# Appendix: Film thickness that suppresses depthwise spinodal demixing

## Model and conventions

Let $\phi$ be the volume fraction of photoacid generator (PAG) in a resist film occupying $0<z<h$, unbounded in the lateral directions. The free energy is

$$F=\int\left[f(\phi)+\frac{\kappa}{2}|\nabla\phi|^2\right]dV,\qquad \kappa>0 .$$

The mean composition $\phi_0$ lies inside the spinodal, so that $a\equiv-f''(\phi_0)>0$. The mobility $M>0$ and $\kappa$ are constants. Conserved dynamics then read

$$\partial_t\phi=M\nabla^2\mu,\qquad \mu=f'(\phi)-\kappa\nabla^2\phi .$$

The walls carry no composition-dependent energy and pass no material, hence $\partial_z\phi=\partial_z\mu=0$ at $z=0,h$. All rates below are linear in the deviation from $\phi_0$; a positive rate means growth.

## Dimensional analysis

The four quantities $h,\kappa,a,M$ involve energy, length and time. They form one dimensionless group, $h\sqrt{a/\kappa}$. Time enters through $M$ alone, so a threshold thickness cannot contain $M$ and must be a number times $\ell=\sqrt{\kappa/a}$. The time unit is $\tau=\kappa/(Ma^2)$.

The modes fix the number. The deviations $\cos(n\pi z/h)\,e^{i\mathbf q\cdot\mathbf r}$, with $\mathbf r$ the lateral position and $n=0,1,2,\dots$, satisfy both wall conditions and grow at the rate

$$s=MK^2(a-\kappa K^2),\qquad K^2=q^2+\left(\frac{n\pi}{h}\right)^2 .$$

Every mode with depth structure has $n\ge1$ and therefore $K\ge\pi/h$. All of them decay, at every $q$, if and only if

$$h<h_c=\pi\sqrt{\frac{\kappa}{|f''(\phi_0)|}} .$$

At $h=h_c$ the mode $n=1$, $q=0$ is neutral. The depth-uniform modes $n=0$ with $0<q<1/\ell$ grow at every thickness. A thin film thus loses its depthwise instability and keeps its lateral one.

## Thin and thick films

With $r=h/h_c$, the depth mode of smallest $K$ ($n=1$, $q=0$) has the rate $s_1$, which can be factored in two ways:

$$s_1=-M\kappa\frac{\pi^4}{h^4}\left(1-r^2\right)=Ma\frac{\pi^2}{h^2}\left(1-r^{-2}\right).$$

- **Small $r$** (small $h$, small $a$ or large $\kappa$). Gradient energy sets the decay rate $M\kappa\pi^4/h^4$; the relative correction is $-r^2$.
- **Large $r$** (large $h$, large $a$ or small $\kappa$). Uphill diffusion sets the growth rate $Ma\pi^2/h^2$; the relative correction is $-r^{-2}$.
- **Near threshold.** For $r=1+\varepsilon$, $\tau s_1=2\varepsilon-7\varepsilon^2+O(\varepsilon^3)$.

The crossover $r=1$ is reached at $h=h_c$, at $a=\pi^2\kappa/h^2$, or at $\kappa=ah^2/\pi^2$, with the other two quantities held fixed. The mobility multiplies every rate and moves no crossover.

The function $K^2(a-\kappa K^2)$ peaks at $K=1/(\sqrt2\,\ell)$, where $s=1/(4\tau)$. Depth-uniform modes reach this peak at any $h$, with lateral wavelength $2\sqrt2\,h_c$. This gives three further crossovers:

1. At $r=\sqrt{2(\sqrt2-1)}$ the decay rate of the slowest depth mode equals the fastest lateral growth rate. In thinner films the depth mode decays faster than any lateral mode grows.
2. For $1<r<\sqrt2$ depth modes grow, but more slowly than the fastest lateral mode. From $r=\sqrt2$ upward, modes with $n\ge1$ also reach the peak rate.
3. Among purely depthwise modes ($q=0$), $n$ and $n+1$ grow equally fast when $r^2=n^2+(n+1)^2$. The lead passes from $n=1$ to $n=2$ at $r=\sqrt5$, and from $n=2$ to $n=3$ at $r=\sqrt{13}$.

In thick films the integer nearest to $r/\sqrt2$ differs from it by $\delta$, with $|\delta|\le1/2$. Expansion gives $\tau s=1/4-2\delta^2/r^2+O(r^{-3})$. At leading order, confinement therefore lowers the best purely depthwise rate by at most $1/(2\tau r^2)$.

The changes of lead among the purely depthwise modes ($q=0$, $n\ge1$) appear as kinks when their largest rate is plotted against $r$, in units of $1/\tau$, together with the fastest lateral rate. The depthwise rate turns positive at $r=1$ and first reaches the lateral one at $r=\sqrt2$. It then dips at each change of lead, at $r=\sqrt5$ and less deeply at $r=\sqrt{13}$, and returns to the lateral rate after each dip.

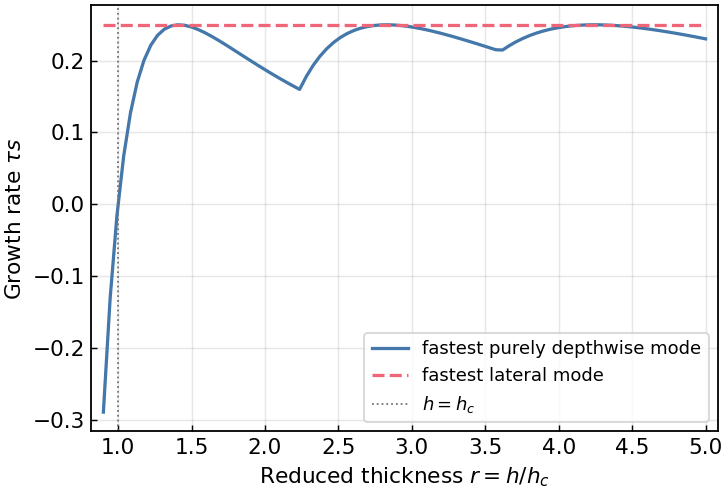

## Dependence on the mixture

Take a Flory–Huggins mixture in which a PAG molecule fills one site of volume $v$ and a host molecule fills $N$ sites:

$$f=\frac{k_BT}{v}\left[\phi\ln\phi+\frac{1-\phi}{N}\ln(1-\phi)+\chi\phi(1-\phi)\right].$$

Two derivatives give

$$a=\frac{2k_BT}{v}(\chi-\chi_s),\qquad \chi_s=\frac12\left[\frac1{\phi_0}+\frac1{N(1-\phi_0)}\right],$$

$$h_c=\pi\sqrt{\frac{\kappa v}{2k_BT(\chi-\chi_s)}} .$$

Each parameter is now varied with the others, including $\kappa$, held fixed.

**Temperature and site volume.** $h_c\propto T^{-1/2}$ and $h_c\propto v^{1/2}$, without corrections.

**Interaction.** Let $\delta_\chi=(\chi-\chi_s)/\chi_s$ and $h_s=\pi\sqrt{\kappa v/(2k_BT\chi_s)}$. Then $h_c=h_s\,\delta_\chi^{-1/2}$, which diverges at the spinodal. Far inside it, in terms of $\chi$ itself,

$$h_c=\pi\sqrt{\frac{\kappa v}{2k_BT\chi}}\left[1+\frac{\chi_s}{2\chi}+\dots\right].$$

The leading term of this expansion divided by $h_s\delta_\chi^{-1/2}$ is $\sqrt{1-\chi_s/\chi}$. The natural crossover is $\chi=2\chi_s$, where the excess $\chi-\chi_s$ equals $\chi_s$.

**Host size.** For $N=1$, a molecular-glass host with molecules of volume $v$, $\chi_s=1/[2\phi_0(1-\phi_0)]$. For large $N$, with $D=\chi-1/(2\phi_0)>0$,

$$h_c=\pi\sqrt{\frac{\kappa v}{2k_BTD}}\left[1+\frac{1}{4N(1-\phi_0)D}+\dots\right].$$

The two terms of $\chi_s$ are equal at $N=\phi_0/(1-\phi_0)$. For $\phi_0<1/2$ this is below 1, so the PAG term is the larger one for every $N\ge1$.

**Loading.** As $\phi_0\to0$, $\chi_s=1/(2\phi_0)+1/(2N)+O(\phi_0)$. As $\phi_0\to1$, $\chi_s=1/[2N(1-\phi_0)]+1/2+O(1-\phi_0)$. Both limits raise $\chi_s$ without bound, so at fixed $\chi$ the film leaves the spinodal at either end, and $h_c$ diverges at each boundary. The two terms cross at $\phi_0=N/(N+1)$.

## A 20 nm EUV film with an incompatible PAG

The model film has $h=$ 20 nm. The assumed parameters are a temperature of 400 K, $v=$ 0.4 nm³, $\kappa=$ 10⁻¹¹ J/m, $M=$ 10⁻²⁴ m⁵/(J s), $N=$ 20 and $\phi_0=$ 0.2. They give $\chi_s=$ 2.53. Setting $h_c=h$ yields the largest excess interaction at which all depth modes are still suppressed or neutral:

$$(\chi-\chi_s)_h=\frac{\pi^2\kappa v}{2k_BTh^2},$$

which is 0.00894 here. The table compares three assumed values of the excess.

| $\chi-\chi_s$ | $h_c$ (nm) | $h/h_c$ | Fastest lateral wavelength (nm) | Its e-folding time (s) |
|---|---|---|---|---|
| 0.005 | 26.7 | 0.748 | 75.6 | 2100 |
| 0.05 | 8.45 | 2.37 | 23.9 | 21.0 |
| 0.2 | 4.23 | 4.73 | 12.0 | 1.31 |

In the first row every depth mode decays. The slowest one falls by a factor $e$ in 373 s, less than the lateral e-folding time, as the first crossover requires. The film still demixes laterally.

In the second row $h/h_c$ lies between $\sqrt5$ and 3: two purely depthwise modes grow, and $n=2$ leads. In the third row it lies between 4 and 5: four such modes grow, and $n=3$ leads.

For these two mixtures a film of this thickness does not suppress depthwise demixing. With $\kappa$, $v$ and $T$ as assumed, it is suppressed by thinning the film below the listed $h_c$ at fixed excess interaction, or by lowering the excess below 0.00894 at fixed thickness. Since $(\chi-\chi_s)_h\propto h^{-2}$, halving the thickness widens the permitted excess fourfold.